\section*{Number of bad lots needed to isolate a common tool}

\subsection*{Model and result}

A flow has $S\ge 2$ process steps. Each step is run on one of $k\ge 2$ parallel tools. One tool $g$ at one step damages lots. That step is called guilty, and the other $S-1$ steps are called innocent. The routes of $b\ge 1$ bad lots are compared. A step has \emph{complete commonality} if all $b$ lots used the same tool there. An innocent step with complete commonality contributes one false suspect, namely the tool that the lots share. The number of false suspects is $F$.

The model has three premises.
\begin{enumerate}
\item At every step a lot is sent to each of the $k$ tools with probability $1/k$.
\item The choices at different steps are independent, and so are the routes of different lots.
\item A lot that used tool $g$ turns bad with probability $q>0$, whatever its route through the innocent steps. A lot that did not use $g$ stays good. Given their routes, lots turn bad independently.
\end{enumerate}

By the third premise every bad lot used $g$, so the guilty step has complete commonality with certainty. The average of $F$ over the routes of $b$ bad lots is
\begin{equation}
\langle F\rangle=(S-1)\,k^{1-b}.
\label{eq:mean}
\end{equation}
For a tolerated mean number $\varepsilon>0$ of false suspects,
\begin{equation}
\langle F\rangle\le\varepsilon
\quad\Longleftrightarrow\quad
b\ge 1+\frac{\ln\left[(S-1)/\varepsilon\right]}{\ln k}.
\label{eq:lots}
\end{equation}
The number of lots to collect is the smallest integer $b\ge1$ that satisfies \eqref{eq:lots}. Two derivations follow. The first counts all possible routing tables at once. The second adds the lots one at a time and follows the list of suspects as it shrinks.

\subsection*{Route 1: counting routing tables}

Write the routes of $b$ lots as a table with $S$ rows, one per step, and $b$ columns, one per lot. Each entry is a tool number from $1$ to $k$. By the first two premises every table has probability $k^{-bS}$ before anything is known about the lots.

Now require that all $b$ lots are bad. The joint probability of a table and this event is
\begin{equation}
P(\text{table, all bad})=
\begin{cases}
k^{-bS}\,q^{b} & \text{if the guilty row contains $g$ throughout},\\
0 & \text{otherwise.}
\end{cases}
\end{equation}
The value in the first case does not depend on the innocent rows. Given that all lots are bad, the $k^{b(S-1)}$ ways to fill the innocent rows are therefore equally likely, and averages over them reduce to counting.

A single row can be filled in $k^b$ ways. Exactly $k$ of these are constant, one for each tool, and $k^b-k$ are not. To build a table with $m$ constant innocent rows, choose which rows are constant, fill each of them in one of $k$ ways, and fill each remaining row in one of $k^b-k$ ways. Hence
\begin{equation}
P(F=m)=\frac{1}{k^{b(S-1)}}\binom{S-1}{m}\,k^{m}\,(k^{b}-k)^{S-1-m}.
\label{eq:dist}
\end{equation}

The mean follows from the generating function $G(z)=\sum_m P(F=m)\,z^m$. The binomial theorem sums it to
\begin{equation}
G(z)=\left(\frac{k^{b}-k+kz}{k^{b}}\right)^{S-1}.
\end{equation}
At $z=1$ the bracket equals 1, so $G(1)=1$ and the probabilities add up to one. The derivative is
\begin{equation}
G'(z)=(S-1)\,\frac{k}{k^{b}}\left(\frac{k^{b}-k+kz}{k^{b}}\right)^{S-2}.
\end{equation}
Since $G'(1)=\sum_m m\,P(F=m)=\langle F\rangle$, setting $z=1$ gives $\langle F\rangle=(S-1)k^{1-b}$, which is \eqref{eq:mean}.

For the number of lots, take the logarithm of $(S-1)k^{1-b}\le\varepsilon$:
\begin{equation}
\ln(S-1)-(b-1)\ln k\le\ln\varepsilon .
\end{equation}
Because $\ln k>0$ for $k\ge2$, division by $\ln k$ keeps the direction of the inequality, and \eqref{eq:lots} results.

A small case can be checked by hand. Take 3 innocent steps, 2 tools per step and 3 bad lots. A row has $2^3=8$ fillings, of which 2 are constant and 6 are not. Of the 512 tables, 216 have no constant row, 216 have one, 72 have two and 8 have three. The mean number of constant rows is 0.75, in agreement with $3\cdot2^{1-3}$.

\subsection*{Route 2: eliminating steps lot by lot}

Number the bad lots in any order that ignores their routes. Let $N_n$ be the number of innocent steps at which the first $n$ bad lots all used the same tool. These steps are the survivors after $n$ lots. A single lot agrees with itself at every step, so
\begin{equation}
N_1=S-1 .
\label{eq:start}
\end{equation}
A step that has lost complete commonality cannot regain it, because two of the lots already differ there. The list of survivors can therefore shrink or stay as it is, but it cannot grow.

Suppose the routes of the first $n$ bad lots are known. At a surviving step $s$ they share a known tool $t$. The step survives the next bad lot if that lot also used $t$. The probability that a lot is bad is $q/k$, since it must use $g$ at the guilty step and then turn bad. The probability that it used $t$ at step $s$ and is bad is $q/k^2$, since the choices at step $s$ and at the guilty step are independent. Therefore
\begin{equation}
P(\text{lot used }t\text{ at }s\mid\text{lot is bad})=\frac{q/k^{2}}{q/k}=\frac1k .
\label{eq:survive}
\end{equation}
The routes of the earlier lots do not change this value, because different lots are independent.

Each of the $N_n$ survivors thus stays on the list with probability $1/k$. Expectations add, whether or not the events are independent, so
\begin{equation}
\langle N_{n+1}\mid\text{first $n$ routes}\rangle=\frac{N_n}{k}.
\end{equation}
Averaging over the first $n$ routes gives the recursion
\begin{equation}
\langle N_{n+1}\rangle=\frac{\langle N_n\rangle}{k}.
\end{equation}
It starts from \eqref{eq:start} and is applied $b-1$ times to reach $b$ lots:
\begin{equation}
\langle F\rangle=\langle N_b\rangle=\frac{S-1}{k^{\,b-1}} .
\end{equation}
This is \eqref{eq:mean} again. The exponent is $b-1$ because the first lot removes no step: it names the tools with which the later lots are compared.

The number of lots can be read from the recursion. The mean must fall from $S-1$ to at most $\varepsilon$, and each lot after the first divides it by $k$. The number $n$ of further lots must satisfy $k^n\ge(S-1)/\varepsilon$, that is $n\ge\log_k[(S-1)/\varepsilon]$. Adding the first lot gives $b=n+1$ and hence \eqref{eq:lots}. If $\varepsilon\ge S-1$, no further lot is needed and $b=1$ suffices.

In the small case of Route 1 the mean number of survivors runs through $3$, $3/2$ and $3/4$ as the three lots are added.

\subsection*{A 300-step analog flow with two tools per step}

Take a model analog flow with $S=300$ and $k=2$, so that there are 299 innocent steps. For a tolerated mean of $\varepsilon=1$ false suspect, the right-hand side of \eqref{eq:lots} is 9.22, and 10 bad lots are needed. For $\varepsilon=0.1$ it is 12.5, and 13 bad lots are needed.

The table lists the mean from \eqref{eq:mean} and the probability of at least one false suspect. The latter follows from \eqref{eq:dist} with $m=0$:
\begin{equation}
P(F\ge1)=1-\left(1-k^{1-b}\right)^{S-1}.
\label{eq:any}
\end{equation}

\begin{center}
\begin{tabular}{rrr}
\hline
$b$ & $\langle F\rangle$ & $P(F\ge1)$\\
\hline
1 & 299 & 1\\
9 & 1.17 & 0.690\\
10 & 0.584 & 0.443\\
12 & 0.146 & 0.136\\
13 & 0.0730 & 0.0704\\
\hline
\end{tabular}
\end{center}

If 5 bad lots are at hand, the comparison leaves on average 18.7 false suspects beside the guilty tool. Each further bad lot halves this mean.

Prior knowledge can replace lots. If the guilty step is known to lie within a block of the flow, the innocent steps of that block alone enter the count. Equation \eqref{eq:lots} then holds with their number in place of $S-1$. Dividing the number of innocent candidates by $k$ lowers the right-hand side by $\ln k/\ln k=1$, which is one bad lot.

A target can also be set for the probability of any false suspect. Requiring $P(F\ge1)\le\delta$ with $0<\delta<1$ in \eqref{eq:any} and solving for $b$ gives
\begin{equation}
b\ge1-\frac{\ln\left[1-(1-\delta)^{1/(S-1)}\right]}{\ln k}.
\label{eq:delta}
\end{equation}
For $\delta=0.1$ the right-hand side is 12.5 in this flow, so 13 bad lots are needed.

\subsection*{What each route assumes}

\paragraph{Route 1.} The count needs all innocent fillings of the table to be equally likely. This uses the first two premises in full: equal use of the tools, and joint independence of all steps and all lots. In return it yields the whole distribution \eqref{eq:dist}, and with it \eqref{eq:any} and \eqref{eq:delta}.

\paragraph{Route 2.} The recursion needs equal use of the tools, independence between lots, and independence of each innocent step from the guilty step. It does not need the innocent steps to be independent of one another. It yields the mean alone.

An extreme case shows the difference. Let every lot draw one tool number, with equal probabilities, and keep it at all innocent steps, while its tool at the guilty step is drawn independently. Equation \eqref{eq:survive} still holds at each innocent step, so the mean \eqref{eq:mean} is unchanged. The innocent steps now have complete commonality all together or not at all. Hence $F$ is either $S-1$ or $0$, and
\begin{equation}
P(F\ge1)=k^{1-b}
\end{equation}
replaces \eqref{eq:any}. For the model flow with 13 bad lots this probability is 0.0244\,\%, against 7.04\,\% for independent steps. The mean is the same in both cases, because a rare event now brings 299 false suspects at once.

\paragraph{Equal use, needed by both routes.} Let the tools of an innocent step receive shares $p_1,\dots,p_k$ of the lots, all positive and with sum 1. The step has complete commonality with probability
\begin{equation}
s_b=\sum_{t=1}^{k}p_t^{\,b},
\end{equation}
and a step that has survived $b$ lots survives the next with probability $r_b=s_{b+1}/s_b$. The Cauchy--Schwarz inequality gives
\begin{equation}
s_b^2=\left(\sum_t p_t^{(b-1)/2}\,p_t^{(b+1)/2}\right)^{2}\le s_{b-1}\,s_{b+1},
\end{equation}
so $r_b\ge r_{b-1}$. With $s_0=k$ and $s_1=1$ the sequence starts at $r_0=1/k$, and therefore $r_b\ge1/k$ for all $b$. Multiplying these factors gives $s_b=r_1r_2\cdots r_{b-1}\ge k^{1-b}$. Unequal use thus never lowers the mean number of false suspects, and \eqref{eq:lots} becomes a lower bound on the lots needed.

As an example, assume that at every innocent step of the model flow one tool receives a share 0.7 of the lots and the other 0.3. The condition $(S-1)s_b\le0.1$ then requires 23 bad lots instead of 13.

How much does unequal use of the tools slow the removal of false suspects? The plot shows $\langle F\rangle$ against $b$, drawn as a continuous variable, for $S=300$ and $k=2$, once with equal use and once with shares 0.7 and 0.3 at every innocent step. Both curves start at 299 for $b=1$, but the one for unequal use falls more slowly and crosses the tolerated mean $\varepsilon=0.1$ at $b=22.4$ instead of 12.5.

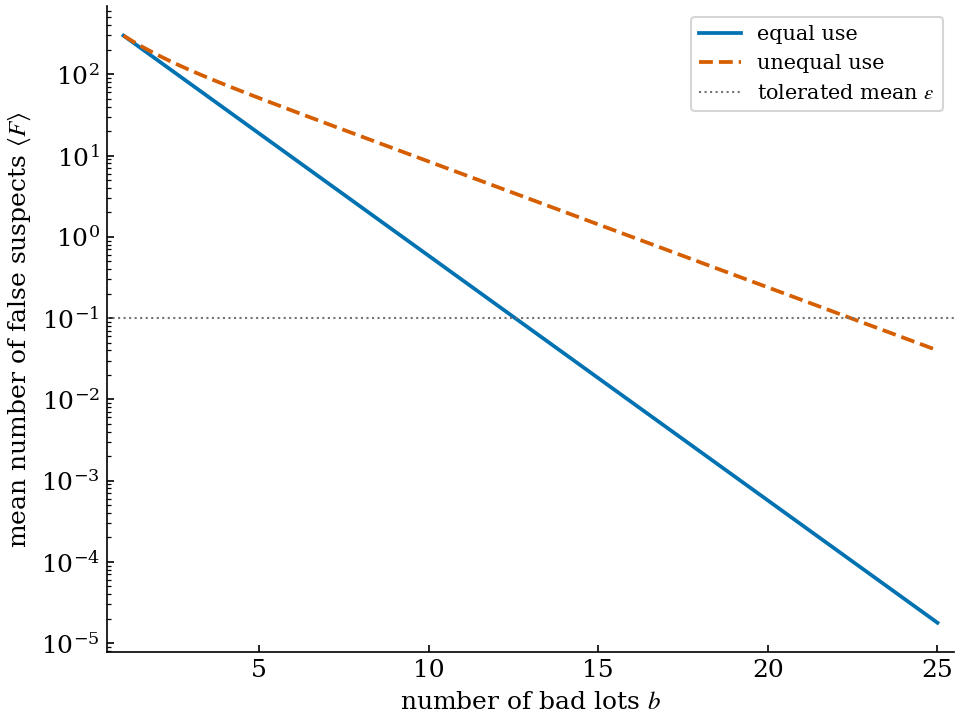

\paragraph{Equal tool counts, needed by both routes.} If innocent step $s$ has $k_s$ equally used tools, Route 2 applies to each step with its own factor $1/k_s$, and
\begin{equation}
\langle F\rangle=\sum_{s\ \text{innocent}}k_s^{\,1-b}.
\end{equation}
A step with a single tool contributes 1 for every $b$. More bad lots cannot clear such a step, so single-tool steps have to be judged by evidence other than commonality.

\paragraph{A single cause, needed for the guilty step to have complete commonality with certainty.} The third premise attributes every bad lot to $g$. Suppose instead that each bad lot has, independently, a probability $\varphi$ of being bad for a reason unrelated to its route. Such a lot used $g$ with probability $1/k$. All $b$ bad lots then share the guilty tool with probability
\begin{equation}
P(\text{all used }g)=\left(1-\varphi+\frac{\varphi}{k}\right)^{b}.
\end{equation}
For $\varphi>0$ this falls as $b$ grows. With an assumed $\varphi=0.05$ and 13 bad lots in the model flow it is 0.720. The mean number of false suspects stays at \eqref{eq:mean}, since the unrelated lots are also routed evenly and independently through the innocent steps. A search that demands complete commonality can then miss the guilty tool, and collecting more lots makes a miss more likely while it removes false suspects.